\section{Collisional energy loss of a proton in a hot QED plasma}

\subsection{Problem}

A proton, treated as a point charge $e$ without structure, crosses a plasma of electrons, positrons and photons in equilibrium at $T=20$ MeV with zero chemical potential. Its total energy is $E=1500$ MeV and its mass is $M=938.272$ MeV. The coupling is held fixed at $1/\alpha=137.036$.

\begin{enumerate}
\item Derive the mean collisional energy loss per unit path, $-dE/dx$, to leading order in $e$.
\item Evaluate it in MeV/nm.
\item Find the energy lost over a path of $0.01$ nm, with the rate held at its value for the initial energy.
\end{enumerate}

\textbf{Conventions.} The derivation uses $\hbar=c=k_B=1$ and Heaviside--Lorentz charges, so $e^2=4\pi\alpha$. Temperatures and masses are energies. The proton has velocity $v$ and Lorentz factor $\gamma=E/M$. A collision transfers energy $\omega$ and momentum $\mathbf q$ from the proton to the plasma, and $t=q^2-\omega^2>0$ denotes the invariant momentum transfer squared.

\textbf{Premises.}
\begin{itemize}
\item Electrons and positrons are massless; here $m_e/T=0.0255$.
\item The proton does not recoil. In its rest frame a thermal fermion has an energy of order $\gamma T$, so this requires $\gamma T\ll M$, that is, $E\ll M^2/T$. Here $ET/M^2=0.0341$.
\item The coupling is weak, so that the Debye mass $m_D$ found below lies well under $T$.
\item Scattering on thermal photons is dropped: its Thomson cross section is proportional to $1/M^2$ and vanishes in the no-recoil limit. Photon emission is not part of the collisional loss.
\end{itemize}

\subsection{Solution: strategy}

For $t\sim m_D^2$ the plasma screens the exchanged photon. For $t\sim T^2$ a tree-level photon suffices. Choose a separation scale $t_*$ with $m_D^2\ll t_*\ll T^2$, use the screened propagator below it and the tree-level cross section above it, and add the two parts. The sum must not depend on $t_*$.

\subsection{Hard part, $t>t_*$}

Let a thermal fermion have momentum $k$ at an angle with cosine $\mu$ to the proton velocity. In the proton rest frame its energy and its momentum component along that velocity are
\begin{equation}
\bar k=\gamma k(1-v\mu),\qquad \bar k_z=\gamma k(\mu-v).
\end{equation}
There it scatters elastically from a fixed charge, with the massless Mott cross section
\begin{equation}
\frac{d\sigma}{dt}=\frac{4\pi\alpha^2}{t^2}\left(1-\frac{t}{4\bar k^2}\right),\qquad 0<t<4\bar k^2 .
\end{equation}
For scattering angle $\theta$, $t=2\bar k^2(1-\cos\theta)$. The mean momentum given to the proton therefore points along $\bar{\mathbf k}$ and has size $\bar k(1-\cos\theta)=t/(2\bar k)$. Weighting the cross section with it gives
\begin{equation}
\int_{t_*}^{4\bar k^2}\!dt\,\frac{d\sigma}{dt}\,\frac{t}{2\bar k}
=\frac{2\pi\alpha^2}{\bar k}\left[\ln\frac{4\bar k^2}{t_*}-1+\frac{t_*}{4\bar k^2}\right].
\end{equation}
The last term contributes a part that vanishes as $t_*/T^2\to0$ after the thermal average, and is dropped.

Without recoil the proton gains no energy in its rest frame. A boost then turns a momentum gain $\Delta\bar p_z$ into an energy gain $\gamma v\,\Delta\bar p_z$ in the plasma frame. The collision rate carries the flux factor $1-v\mu$, and there are four fermion species, counting spin and charge. The Pauli factor $1-n_F(k')$ of the final state may be replaced by 1: the product $n_F(k)n_F(k')$ and the scattering probability are symmetric under exchange of $k$ and $k'$, while the energy transfer changes sign. With $n_F(k)=1/(e^{k/T}+1)$,
\begin{equation}
-\left.\frac{dE}{dx}\right|_{\rm hard}
=\frac{2\alpha^2}{\pi}\int_0^\infty\!dk\,k\,n_F(k)\int_{-1}^{1}\!d\mu\,\frac{v-\mu}{1-v\mu}
\left[\ln\frac{4\gamma^2k^2(1-v\mu)^2}{t_*}-1\right].
\end{equation}

Four integrals are needed. The first two are
\begin{equation}
\int_0^\infty\! k\,n_F\,dk=\frac{\pi^2T^2}{12},\qquad
\int_{-1}^{1}\!\frac{v-\mu}{1-v\mu}\,d\mu=2B(v),
\end{equation}
\begin{equation}
B(v)=\frac1v-\frac{1-v^2}{2v^2}\ln\frac{1+v}{1-v}.
\end{equation}
The thermal mean of $\ln(k/T)$ with weight $k\,n_F$ is
\begin{equation}
\kappa=1-\gamma_E+\ln2+\frac{\zeta'(2)}{\zeta(2)},
\end{equation}
where $\gamma_E$ is Euler's constant. The fourth integral is the angular mean of $\ln(1-v\mu)$, with the weight that defines $B$. The substitution $u=1-v\mu$ gives
\begin{equation}
L(v)=\frac{(1+v)\ln(1+v)-(1-v)\ln(1-v)-2v-\frac{1-v^2}{2}\ln\frac{1+v}{1-v}\,\ln(1-v^2)}{2v^2B(v)} .
\end{equation}
Since $2\pi\alpha^2T^2/3=e^4T^2/(24\pi)$, the hard part becomes
\begin{equation}
-\left.\frac{dE}{dx}\right|_{\rm hard}=\frac{e^4T^2}{24\pi}\,B(v)\left[\ln\frac{2\gamma T}{\sqrt{t_*}}-\frac12+\kappa+L(v)\right].
\end{equation}

\subsection{Soft part, $t<t_*$}

The proton is now a classical current on a straight line, so $\omega=\mathbf v\cdot\mathbf q$. Put $x=\omega/q$; then $|x|\le v<1$. Because $q^2=t/(1-x^2)\le t_*/(1-v^2)$, at fixed $v$ the momenta are soft and the hard-thermal-loop self-energies apply. In retarded form, for $0<x<1$,
\begin{equation}
\Pi_L=m_D^2\left[1-\frac x2\left(\ln\frac{1+x}{1-x}-i\pi\right)\right],
\end{equation}
\begin{equation}
\Pi_T=\frac{m_D^2}{2}\left[x^2+\frac{x(1-x^2)}2\left(\ln\frac{1+x}{1-x}-i\pi\right)\right],
\end{equation}
\begin{equation}
m_D^2=\frac{4e^2}{\pi^2}\int_0^\infty\! k\,n_F\,dk=\frac{e^2T^2}{3}.
\end{equation}

In Coulomb gauge the potentials are $\phi=\rho/(q^2+\Pi_L)$ and $\mathbf A=\mathbf j_T/(q^2-\omega^2+\Pi_T)$. The part of $\mathbf v$ transverse to $\mathbf q$ has square $v^2-x^2$. The work done by the induced field on the proton gives
\begin{equation}
-\left.\frac{dE}{dx}\right|_{\rm soft}=\frac{e^2}{v}\int\!\frac{d^3q}{(2\pi)^3}\,\omega\;
{\rm Im}\left[\frac{-1}{q^2+\Pi_L}+\frac{v^2-x^2}{q^2-\omega^2+\Pi_T}\right].
\end{equation}
The integrand is even in $x$, so the range $0<x<v$ is taken twice. Define dimensionless quantities by
\begin{equation}
\frac{\Pi_L}{m_D^2}=a_L+ib_L,\qquad \frac{\Pi_T}{(1-x^2)m_D^2}=a_T-ib_T,\qquad b_L=\frac{\pi x}2,\quad b_T=\frac{\pi x}4 .
\end{equation}
With $y=q^2/m_D^2$, each term needs the same integral. For an upper limit $Y\gg1$,
\begin{equation}
\int_0^{Y}\!\frac{b\,y\,dy}{(y+a)^2+b^2}\;\to\; b\ln\frac{Y}{\sqrt{a^2+b^2}}-a\,\varphi,\qquad
\varphi=\frac\pi2-\arctan\frac ab ,
\end{equation}
and here $Y=t_*/[(1-x^2)m_D^2]$. The coefficient of $\ln t_*$ follows from
\begin{equation}
\int_0^v\!x^2\left[1+\frac{v^2-x^2}{2(1-x^2)}\right]dx=\frac{v^2B(v)}2 .
\end{equation}
The velocity function is the one found in the hard part. Hence
\begin{equation}
-\left.\frac{dE}{dx}\right|_{\rm soft}=\frac{e^4T^2}{24\pi}\,B(v)\left[\ln\frac{\sqrt{t_*}}{m_D}+S(v)\right],
\end{equation}
\begin{equation}
S(v)=-\frac{2}{\pi v^2B(v)}\int_0^v\!dx\,x\left[G_L+\frac{v^2-x^2}{1-x^2}\,G_T\right],
\end{equation}
\begin{equation}
G_i=b_i\ln\!\left[(1-x^2)\sqrt{a_i^2+b_i^2}\right]+a_i\varphi_i,\qquad i=L,T.
\end{equation}

\subsection{Sum}

The logarithms of $t_*$ cancel. With $T/m_D=\sqrt3/e$ and $\gamma=E/M$,
\begin{equation}
-\frac{dE}{dx}=\frac{e^4T^2}{24\pi}\,B(v)\left[\ln\frac EM+\ln\frac1e+A(v)\right],
\end{equation}
\begin{equation}
A(v)=\ln(2\sqrt3)-\frac12+\kappa+L(v)+S(v).
\end{equation}
To restore units, divide by $\hbar c$: the prefactor is an energy squared, and energy squared over energy times length is energy per length.

\subsection{Numbers}

\textbf{Kinematics and coupling.} The Lorentz factor is $\gamma=1.60$, so $v=\sqrt{1-1/\gamma^2}=0.780$ in units of $c$. The charge is $e=\sqrt{4\pi\alpha}=0.303$, and the Debye mass is $m_D=eT/\sqrt3=3.50$ MeV, which gives $m_D/T=0.175$.

\textbf{Dimensionless functions.}

\begin{tabular}{ll}
Quantity & Value \\
\hline
$B(v)$ & $0.609$ \\
$\kappa$ & $0.546$ \\
$L(v)$ & $0.247$ \\
$S(v)$ & $-0.0713$ \\
$A(v)$ & $1.46$ \\
$\ln(E/M)$ & $0.469$ \\
$\ln(1/e)$ & $1.19$ \\
\end{tabular}

The last three entries add up to $3.13$, the value of the square bracket. The function $A(v)$ lies between 1 and 2, so it must be kept beside the two logarithms.

\textbf{Prefactor.}
\begin{equation}
\frac{e^4T^2}{24\pi}=0.0446\ {\rm MeV}^2,\qquad \hbar c=197\ {\rm eV\,nm},
\end{equation}
\begin{equation}
\frac{e^4T^2}{24\pi\,\hbar c}=226\ {\rm MeV/nm}.
\end{equation}

\textbf{Energy loss.} Multiplying by $B(v)$ and by the bracket gives
\begin{equation}
-\frac{dE}{dx}=431\ {\rm MeV/nm}.
\end{equation}
Over the path $\ell=0.01$ nm the proton loses
\begin{equation}
\Delta E=\left(-\frac{dE}{dx}\right)\ell=4.31\ {\rm MeV},
\end{equation}
which is $0.287$ percent of its initial energy.

The plot below shows $-dE/dx$ against the proton energy at fixed $T=20$ MeV, once in full and once with $A(v)$ left out of the bracket. The loss rises with energy over the whole range shown, and the two logarithms alone stay well below the full result. At the initial energy of the problem they give only 53 percent of it.

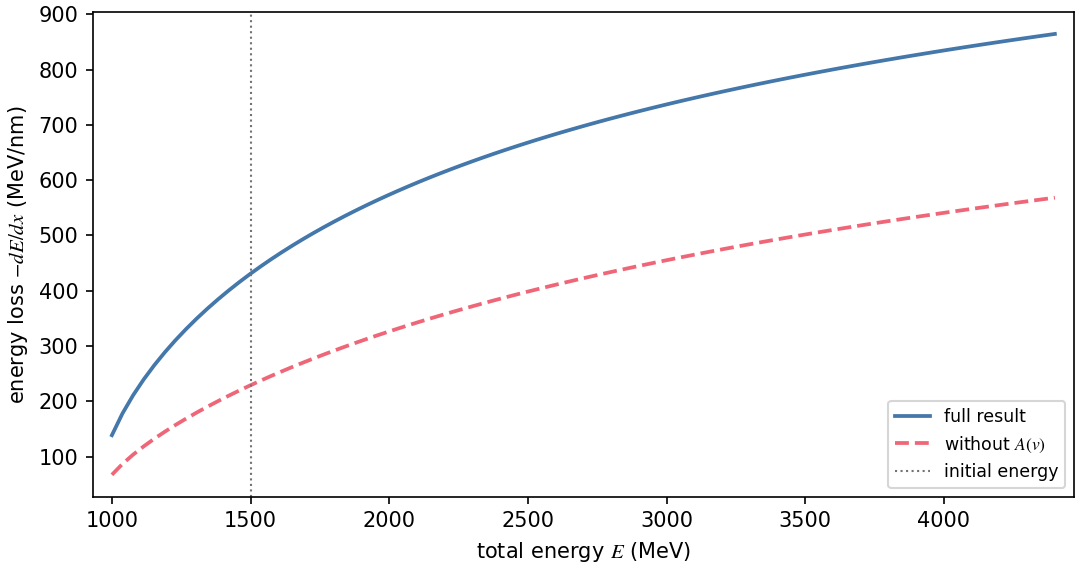

